\section*{Width and frequency of a broad localised mode in a beam array}

A row of identical, elastically coupled beams can hold a vibration that is concentrated on a limited group of beams, although no beam differs from its neighbours. The localisation comes from the hardening of the beams: a larger amplitude raises the local frequency above the band of linear waves, and the vibration cannot spread as a linear wave. This tutorial derives the envelope of such a mode, its width and its frequency, to leading order for an envelope that is many beams wide.

\section*{1. Premises and conventions}

Beam $n$ has modal displacement $x_n(t)$, modal mass $m$, linear stiffness $k_0>0$ and cubic stiffness $k_3>0$. A coupling spring of stiffness $k_c>0$ joins each pair of neighbours and stores the energy $\tfrac12 k_c(x_{n+1}-x_n)^2$. The array is infinite, undamped and undriven. Newton's law for beam $n$ is
\begin{equation}
m\ddot x_n+k_0x_n+k_3x_n^3+k_c(2x_n-x_{n+1}-x_{n-1})=0 .
\end{equation}
Division by $m$, with $\omega_0^2=k_0/m$, $\alpha=k_3/m$ and $D=k_c/m$, gives
\begin{equation}
\ddot x_n+\omega_0^2x_n+\alpha x_n^3+D(2x_n-x_{n+1}-x_{n-1})=0 .
\label{eq:motion}
\end{equation}
Here $D$ has the unit of a squared angular frequency, and $\alpha$ has that unit divided by a squared length. All frequencies written $\omega$ are angular frequencies. Amplitudes are peak values, not root-mean-square values.

The mode sought has three properties. It is periodic in time, neighbouring beams move in opposite directions, and its envelope varies slowly from beam to beam and vanishes far from the centre.

\section*{2. The top of the linear band}

For vanishing amplitude the cubic term drops out. The trial wave $x_n\propto e^{i(kn-\omega t)}$ turns the coupling bracket into $(2-2\cos k)x_n$, so that
\begin{equation}
\omega^2(k)=\omega_0^2+2D(1-\cos k)=\omega_0^2+4D\sin^2\frac{k}{2} .
\end{equation}
Since $D>0$, the highest frequency belongs to $k=\pi$, where $e^{ikn}=(-1)^n$ and neighbours move in antiphase:
\begin{equation}
\omega_{\rm top}^2=\omega_0^2+4D .
\label{eq:top}
\end{equation}
The staggered pattern of the localised mode is therefore the pattern of the band top, modulated by an envelope.

\section*{3. Slow variables}

Let $\varepsilon$ be a small positive number that orders the terms. Write
\begin{equation}
x_n(t)=(-1)^n u(X,\tau),\qquad X=\varepsilon n,\qquad \tau=\omega t ,
\end{equation}
where $u$ is a smooth function with period $2\pi$ in $\tau$. The neighbours carry the opposite sign, $x_{n\pm1}=-(-1)^n u(X\pm\varepsilon,\tau)$. The coupling bracket becomes
\begin{equation}
2x_n-x_{n+1}-x_{n-1}=(-1)^n\left[2u(X)+u(X+\varepsilon)+u(X-\varepsilon)\right].
\end{equation}
In the Taylor series of the two shifted terms the odd derivatives cancel, and
\begin{equation}
2u(X)+u(X+\varepsilon)+u(X-\varepsilon)=4u+\varepsilon^2u_{XX}+O(\varepsilon^4u) .
\end{equation}
The curvature term has a positive sign. For a pattern without the factor $(-1)^n$ the same bracket would give $-\varepsilon^2u_{XX}$.

The factor $(-1)^n$ is common to all terms of \eqref{eq:motion}, because $[(-1)^n]^3=(-1)^n$. After its removal, and with \eqref{eq:top},
\begin{equation}
\omega^2u_{\tau\tau}+\omega_{\rm top}^2u+\varepsilon^2Du_{XX}+\alpha u^3+O(\varepsilon^4u)=0 .
\label{eq:slow}
\end{equation}

The curvature term and the cubic term must have the same order if they are to balance. This requires $u$ of order $\varepsilon$. Since \eqref{eq:slow} contains odd powers of $u$, a solution is sought in the form
\begin{equation}
u=\varepsilon u_1+\varepsilon^3u_3+\dots,\qquad \omega^2=\omega_{\rm top}^2+\varepsilon^2\sigma+\dots ,
\end{equation}
with a constant $\sigma$ still to be found.

\section*{4. The envelope equation}

At order $\varepsilon$, equation \eqref{eq:slow} reads
\begin{equation}
\omega_{\rm top}^2(u_{1,\tau\tau}+u_1)=0 .
\end{equation}
With the origin of time placed at a common turning point of the beams, its solution is $u_1=A(X)\cos\tau$.

At order $\varepsilon^3$,
\begin{equation}
\omega_{\rm top}^2(u_{3,\tau\tau}+u_3)=-\sigma u_{1,\tau\tau}-Du_{1,XX}-\alpha u_1^3 .
\end{equation}
The identity $\cos^3\tau=\tfrac34\cos\tau+\tfrac14\cos3\tau$ splits the right-hand side into two harmonics:
\begin{equation}
\omega_{\rm top}^2(u_{3,\tau\tau}+u_3)=\left[\sigma A-DA''-\tfrac34\alpha A^3\right]\cos\tau-\tfrac14\alpha A^3\cos3\tau .
\label{eq:third}
\end{equation}
Primes denote derivatives with respect to $X$. A term $F\cos\tau$ on the right would drive the left-hand oscillator at its own frequency and produce the response $F\tau\sin\tau/(2\omega_{\rm top}^2)$, which grows with $\tau$. This contradicts the required periodicity, so the bracket must vanish:
\begin{equation}
DA''=\sigma A-\tfrac34\alpha A^3 .
\label{eq:env}
\end{equation}

The remaining term in \eqref{eq:third} yields a bounded third harmonic. Inserting $u_3=C\cos3\tau$ gives $-8\omega_{\rm top}^2C=-\tfrac14\alpha A^3$, hence
\begin{equation}
u_3=\frac{\alpha A^3}{32\,\omega_{\rm top}^2}\cos3\tau .
\label{eq:u3}
\end{equation}
A further term $B(X)\cos\tau$ may be added to $u_3$. It changes the envelope by a relative amount of order $\varepsilon^2$ and does not enter the leading order.

\section*{5. Solving for the localised envelope}

Multiply \eqref{eq:env} by $A'$, integrate over $X$ and double the result:
\begin{equation}
D(A')^2=\sigma A^2-\tfrac38\alpha A^4+C_1 .
\end{equation}
Localisation means $A\to0$ and $A'\to0$ for $X\to\pm\infty$, so $C_1=0$.

A continuous, non-zero function that vanishes at both ends has a largest magnitude $A_0>0$. The sign of $A$ can be chosen so that $A=A_0$ there, because \eqref{eq:env} is unchanged under $A\to-A$. Place the origin of $X$ at this point. There $A'=0$, and the integrated equation gives
\begin{equation}
0=\sigma A_0^2-\tfrac38\alpha A_0^4\quad\Longrightarrow\quad \sigma=\tfrac38\alpha A_0^2 .
\label{eq:sigma}
\end{equation}
Since $\alpha>0$, $\sigma$ is positive and the mode lies above the band top.

To find the shape, try $A=A_0\,{\rm sech}(qX)$. Differentiating twice gives
\begin{equation}
A''=q^2A-\frac{2q^2}{A_0^2}A^3 .
\end{equation}
Comparison with \eqref{eq:env} yields two conditions,
\begin{equation}
Dq^2=\sigma,\qquad \frac{2Dq^2}{A_0^2}=\frac34\alpha .
\end{equation}
The second gives $q^2=3\alpha A_0^2/(8D)$. With this value the first becomes $\sigma=\tfrac38\alpha A_0^2$, in agreement with \eqref{eq:sigma}. The trial function therefore solves \eqref{eq:env} with $A(0)=A_0$ and $A'(0)=0$. The right-hand side of \eqref{eq:env} is a polynomial in $A$, so the uniqueness theorem for ordinary differential equations applies: no other envelope has these values at the origin.

\section*{6. Result in physical quantities}

The physical envelope is $a(n)=\varepsilon A(\varepsilon n)$, with peak $a_0=\varepsilon A_0$. The argument of the hyperbolic secant is $q\varepsilon n=n/\ell$, where $1/\ell=\varepsilon q$. The ordering number $\varepsilon$ cancels:
\begin{equation}
x_n(t)\simeq(-1)^n a_0\,{\rm sech}\!\left(\frac n\ell\right)\cos\omega t,\qquad
\ell^2=\frac{8D}{3\alpha a_0^2} .
\label{eq:width}
\end{equation}
From $\omega^2=\omega_{\rm top}^2+\varepsilon^2\sigma$ it follows that
\begin{equation}
\omega^2-\omega_{\rm top}^2=\frac38\alpha a_0^2=\frac{D}{\ell^2} .
\label{eq:square}
\end{equation}
The left-hand side equals $(\omega-\omega_{\rm top})(\omega+\omega_{\rm top})$. To leading order the second factor is $2\omega_{\rm top}$, so
\begin{equation}
\omega-\omega_{\rm top}\simeq\frac{3\alpha a_0^2}{16\,\omega_{\rm top}}=\frac{D}{2\,\omega_{\rm top}\ell^2} .
\label{eq:shift}
\end{equation}

The condition for these formulas is $\ell\gg1$. It also secures a weak nonlinearity. By \eqref{eq:top}, $4D<\omega_{\rm top}^2$, and \eqref{eq:width} then gives
\begin{equation}
\frac{\alpha a_0^2}{\omega_{\rm top}^2}=\frac{8D}{3\ell^2\omega_{\rm top}^2}<\frac{2}{3\ell^2} .
\end{equation}
By \eqref{eq:u3}, the ratio of the third harmonic to the fundamental at the central beam is
\begin{equation}
\frac{\alpha a_0^2}{32\,\omega_{\rm top}^2}<\frac{1}{48\,\ell^2} .
\end{equation}

\section*{7. Two checks on the signs}

\textbf{The tail.} Far from the centre the amplitude is small and the linear equation applies. A staggered tail $x_n\propto(-1)^ne^{-\kappa n}$ on the right-hand side of the mode requires
\begin{equation}
\omega^2=\omega_0^2+2D(1+\cosh\kappa)=\omega_{\rm top}^2+4D\sinh^2\frac\kappa2 .
\label{eq:tail}
\end{equation}
For small $\kappa$ the last term is $D\kappa^2$. The envelope \eqref{eq:width} decays as $e^{-n/\ell}$, so $\kappa=1/\ell$, and \eqref{eq:tail} reproduces \eqref{eq:square}.

\textbf{The in-phase pattern.} Without the factor $(-1)^n$, the reference frequency is $\omega_0$ and the curvature term changes sign. With $\omega^2=\omega_0^2+\varepsilon^2\sigma$, the integrated envelope equation is then
\begin{equation}
D(A')^2=-\sigma A^2+\tfrac38\alpha A^4 .
\end{equation}
The condition $A'=0$ at the peak again gives $\sigma=\tfrac38\alpha A_0^2$, so that $D(A')^2=\tfrac38\alpha A^2(A^2-A_0^2)$. This is negative wherever $0<A<A_0$, which is impossible for a real envelope. At this order, hardening beams with $D>0$ thus support the broad localised mode in the staggered pattern and not in the in-phase pattern.

\section*{8. Consequences for design}

Equation \eqref{eq:width} can be written as
\begin{equation}
a_0\ell=\sqrt{\frac{8D}{3\alpha}} .
\end{equation}
For a given array the product of amplitude and width is fixed. Doubling the amplitude halves the width and, by \eqref{eq:shift}, quadruples the frequency shift.

The envelope falls to half its peak where ${\rm sech}(n/\ell)=\tfrac12$. The full width at half amplitude, counted in beam spacings, is
\begin{equation}
N_{1/2}=2\ell\,{\rm arcosh}(2) .
\end{equation}

The energy follows from the instant $\omega t=\pi/2$, when all displacements vanish at the order considered and the energy is kinetic. For $\ell\gg1$ the sum over beams becomes an integral, and $\int_{-\infty}^{\infty}{\rm sech}^2(n/\ell)\,dn=2\ell$. Hence
\begin{equation}
E\simeq\frac{m\omega_{\rm top}^2}{2}\sum_n a_0^2\,{\rm sech}^2\frac n\ell\simeq m\omega_{\rm top}^2a_0^2\ell
=m\omega_{\rm top}^2a_0\sqrt{\frac{8D}{3\alpha}} .
\end{equation}
The energy is proportional to $a_0$ and not to $a_0^2$, because the mode narrows as its amplitude grows. The central beam carries the fraction $1/(2\ell)$ of the kinetic energy at that instant.

The formulas can also be inverted. If $a_0$, $\ell$, $\omega_{\rm top}$ and the shift $\Delta\omega=\omega-\omega_{\rm top}$ are known, then
\begin{equation}
D=2\omega_{\rm top}\ell^2\Delta\omega,\qquad
\alpha=\frac{16\,\omega_{\rm top}\Delta\omega}{3a_0^2} .
\end{equation}
The width and the shift together determine the coupling without a calibration of the displacement; the hardening coefficient requires one.

\section*{9. Numerical illustration: a silicon beam array}

Consider a model array of identical silicon beams with weak elastic coupling. The assumed parameters are a single-beam frequency $\omega_0/2\pi$ of 1 MHz, a coupling ratio $D/\omega_0^2$ of 0.01, and a hardening length $s=\omega_0/\sqrt\alpha$ of 1000 nm. The length $s$ is the displacement at which the cubic restoring force equals the linear one. The peak amplitude of the central beam is set to $a_0=$ 20 nm. The results below belong to this model.

\textbf{Band top.} Equation \eqref{eq:top} gives $\omega_{\rm top}=\omega_0\sqrt{1+4D/\omega_0^2}$, and $\omega_{\rm top}/2\pi$ is 1.019804 MHz.

\textbf{Width.} With $\alpha=\omega_0^2/s^2$, equation \eqref{eq:width} becomes
\begin{equation}
\ell=\frac{s}{a_0}\sqrt{\frac{8D}{3\omega_0^2}} .
\end{equation}
The result is $\ell=$ 8.16 beam spacings, and the full width at half amplitude is 21.5 spacings. The expansion parameter $1/\ell^2$ is 0.0150. The two neighbours of the central beam reach an amplitude of 19.85 nm, in antiphase to it. The central beam carries 6.12 percent of the kinetic energy when the beams pass through their rest positions.

The peak amplitude $a_0$ is set to 10, 20 and 40 nm in the plot of the envelope $a_0\,{\rm sech}(n/\ell)$, with $D/\omega_0^2=$ 0.01 and $s=$ 1000 nm held fixed; only one side of the symmetric mode is drawn. Each doubling of $a_0$ halves the distance at which the envelope has fallen to half its peak, so the mode that is highest at the centre is the lowest far from it.

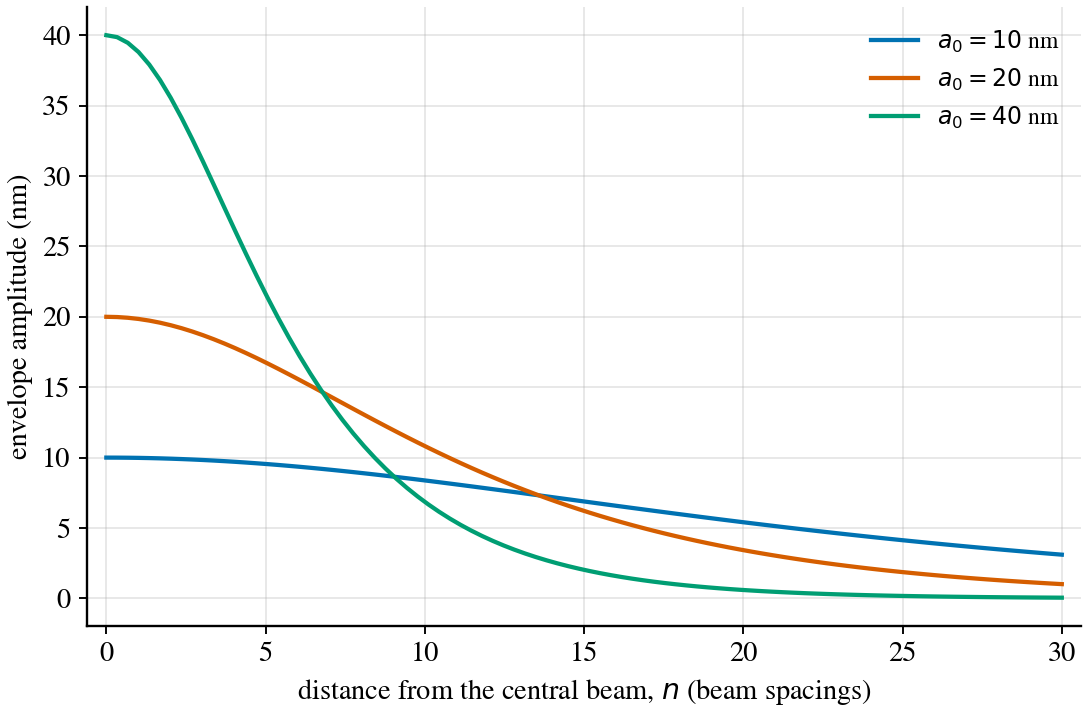

\textbf{Frequency.} Equation \eqref{eq:shift} places the mode 73.54 Hz above the band top, at 1.019877 MHz. The third harmonic of the central beam, relative to its fundamental, is 1.20 × 10⁻⁵.

\textbf{Check on the discrete array.} The continuum step can be tested on a finite row of 101 beams whose outer neighbours are held at rest. Keep the fundamental harmonic, write $x_n=b_n\cos\omega t$, and freeze the amplitude-dependent stiffness at the envelope \eqref{eq:width}. This leaves a linear eigenvalue problem,
\begin{equation}
\omega^2b_n=\left[\omega_0^2+2D+\tfrac34\alpha a_0^2\,{\rm sech}^2\frac n\ell\right]b_n-D(b_{n+1}+b_{n-1}) .
\end{equation}
If the envelope is consistent with the stiffness it creates, the highest eigenfrequency must lie above the band top by the shift \eqref{eq:shift}. Diagonalisation gives a shift of 73.58 Hz, which differs from the formula by 0.052 percent.